\section*{Optimal electrode radius of a clamped piezoelectric diaphragm, inferred from charge readings}

\subsection*{Result}

A piezoelectric film covers a clamped circular diaphragm of radius $a$. A central disc electrode of radius $b\le a$ drives it at voltage $V$. The deflection is $w=q\,\phi(r)$ with $\phi=(1-r^2/a^2)^2$, so $q$ is the centre displacement. The force conjugate to $q$ is $F=\eta V$, and the short-circuit charge is $Q=\eta q$, with
\begin{equation}
\eta=8\pi e z_p\,s(1-s),\qquad s=\frac{b^2}{a^2}.
\label{eq:forward}
\end{equation}
Here $e$ is the effective in-plane piezoelectric coefficient at zero normal stress, and $z_p$ is the height of the film's mid-plane above the neutral plane. The magnitude of $\eta$ is greatest at $b=a/\sqrt2$, where it equals $2\pi|e|z_p$, and $\eta$ vanishes at $b=a$.

Let two electrodes with $b_1<b_2<a$ give the magnitudes $\eta_1,\eta_2$ on otherwise identical diaphragms. With $x_i=b_i^2$ and $y_i=\eta_i/x_i$,
\begin{equation}
a^2=\frac{y_1x_2-y_2x_1}{y_1-y_2},\qquad
8\pi|e|z_p=\frac{(y_1x_2-y_2x_1)^2}{(x_2-x_1)(y_1-y_2)}.
\label{eq:inverse}
\end{equation}
Small relative errors $\varepsilon_i=\delta\eta_i/\eta_i$ carry through to first order as
\begin{equation}
\frac{\delta a}{a}=\frac{(1-s_1)(1-s_2)}{2(s_2-s_1)}(\varepsilon_2-\varepsilon_1),
\label{eq:erra}
\end{equation}
\begin{equation}
\frac{\delta |e|}{|e|}=c_1\varepsilon_1+c_2\varepsilon_2,\quad
c_1=\frac{(1-s_1)(2s_2-1)}{s_2-s_1},\quad
c_2=\frac{(1-s_2)(1-2s_1)}{s_2-s_1}.
\label{eq:erre}
\end{equation}

\textbf{Premises.} Thin-plate theory holds at small deflection. The film is uniform and isotropic in its plane. The field is uniform through the film under the electrode and zero elsewhere. The electrode adds no stiffness. In the error formulas, $b_i$ and $z_p$ are free of error.

\subsection*{Data}

The model system is a zinc oxide film on a silicon nitride diaphragm, with an assumed $z_p=0.8\ \mu\mathrm{m}$. The following readings of $|Q/q|$ are made for this exercise and rounded. Each has an independent standard uncertainty of 0.03 pC/$\mu$m.

\begin{center}
\begin{tabular}{ccc}
Electrode & $b$ ($\mu$m) & $\eta$ (pC/$\mu$m)\\
\hline
1 & 60 & 2.45\\
2 & 130 & 3.36\\
3 & 100 & 4.45
\end{tabular}
\end{center}

The clamped radius and the piezoelectric coefficient are unknown. Electrodes 1 and 2 determine them; electrode 3 is withheld as a check.

\subsection*{Inferred values}

Equation (\ref{eq:inverse}) gives $a=149.6\ \mu\mathrm{m}$ and $|e|=0.903\ \mathrm{C/m^2}$. For independent errors, the terms in (\ref{eq:erra}) and (\ref{eq:erre}) add in quadrature. The standard uncertainties are $0.4\ \mu\mathrm{m}$ and $0.008\ \mathrm{C/m^2}$. The optimal electrode radius is therefore
\begin{equation}
\frac{a}{\sqrt2}=(105.8\pm 0.3)\ \mu\mathrm{m}.
\end{equation}
The value of $|e|$ belongs to the model and rests on the assumed $z_p$.

\subsection*{Proof of the forward law}

Measure $z$ and $w$ upward from the neutral plane, and choose the sign of $V$ so that the upward field is $V/t$ in a film of thickness $t$. The in-plane strains sum to $-z\nabla^2w$. The coupling part of the electric enthalpy is $-e(V/t)$ times this sum, integrated over the film under the electrode. It equals $-\eta qV$, where
\begin{equation}
\eta=-\frac{e}{t}\int_{z_p-t/2}^{z_p+t/2}z\,dz\int_0^b\nabla^2\phi\;2\pi r\,dr
=-2\pi e z_p\,b\,\phi'(b).
\end{equation}
Differentiating the enthalpy with respect to $q$ and $V$, with reversed sign, gives the piezoelectric force $\eta V$ and, at $V=0$, the charge $\eta q$. Since $\phi'(b)=-(4b/a^2)(1-b^2/a^2)$, equation (\ref{eq:forward}) follows. The identity $s(1-s)=\tfrac14-(s-\tfrac12)^2$ places the maximum at $s=\tfrac12$. At $b=a$ the clamped edge has $\phi'(a)=0$, so $\eta=0$.

\subsection*{Proof of the inversion and error formulas}

Put $K=8\pi|e|z_p$. Dividing the magnitude of (\ref{eq:forward}) by $x=b^2$ gives a straight line,
\begin{equation}
y=\frac{K}{a^2}-\frac{K}{a^4}\,x .
\label{eq:line}
\end{equation}
Its intercept $A$ and downward slope $B$ are
\begin{equation}
A=\frac{y_1x_2-y_2x_1}{x_2-x_1},\qquad B=\frac{y_1-y_2}{x_2-x_1}.
\end{equation}
Then $a^2=A/B$ and $K=A^2/B$, which is (\ref{eq:inverse}).

For the errors, $\delta y_i=y_i\varepsilon_i$. Using $y_i=(K/a^2)(1-s_i)$,
\begin{equation}
\frac{\delta A}{A}=\frac{(1-s_1)s_2\varepsilon_1-(1-s_2)s_1\varepsilon_2}{s_2-s_1},\qquad
\frac{\delta B}{B}=\frac{(1-s_1)\varepsilon_1-(1-s_2)\varepsilon_2}{s_2-s_1}.
\end{equation}
Inserting these in $\delta a/a=\tfrac12(\delta A/A-\delta B/B)$ and $\delta K/K=2\,\delta A/A-\delta B/B$ yields (\ref{eq:erra}) and (\ref{eq:erre}).

Because $c_1+c_2=1$, a relative calibration error common to both readings passes unchanged into $|e|$ and cancels from $a$.

\subsection*{Check with the withheld electrode}

By (\ref{eq:line}), the third reading follows by linear interpolation:
\begin{equation}
\eta_3^{*}=x_3\,\frac{(x_2-x_3)y_1+(x_3-x_1)y_2}{x_2-x_1}.
\end{equation}
This gives 4.49 pC/$\mu$m. With $\sigma$ the uncertainty of one reading, the difference $\eta_3-\eta_3^*$ has standard uncertainty
\begin{equation}
\sigma_\Delta=\sigma\sqrt{1+\left[\frac{x_3(x_2-x_3)}{x_1(x_2-x_1)}\right]^2+\left[\frac{x_3(x_3-x_1)}{x_2(x_2-x_1)}\right]^2},
\end{equation}
which is 0.053 pC/$\mu$m. The observed difference has magnitude 0.037 pC/$\mu$m, less than $\sigma_\Delta$, so the third reading is consistent with the model at this level.

The plot below shows the magnitude of $\eta$ from (\ref{eq:forward}) against the electrode radius $b$, with $a=149.6\ \mu\mathrm{m}$ and $|e|=0.903\ \mathrm{C/m^2}$ inferred from electrodes 1 and 2 and $z_p=0.8\ \mu\mathrm{m}$ held fixed. The withheld reading lies close to the curve, near its maximum at $b=a/\sqrt2$. Beyond the maximum, a larger electrode gives a smaller $\eta$, which falls towards zero at the clamped edge.

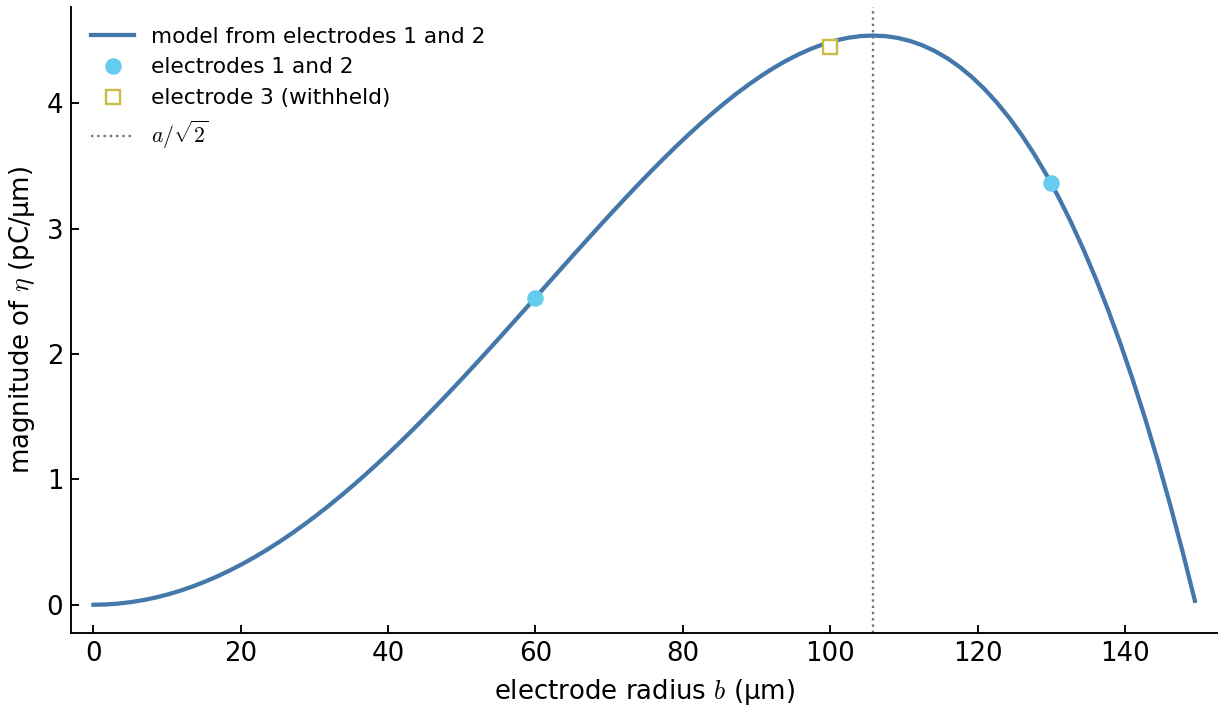

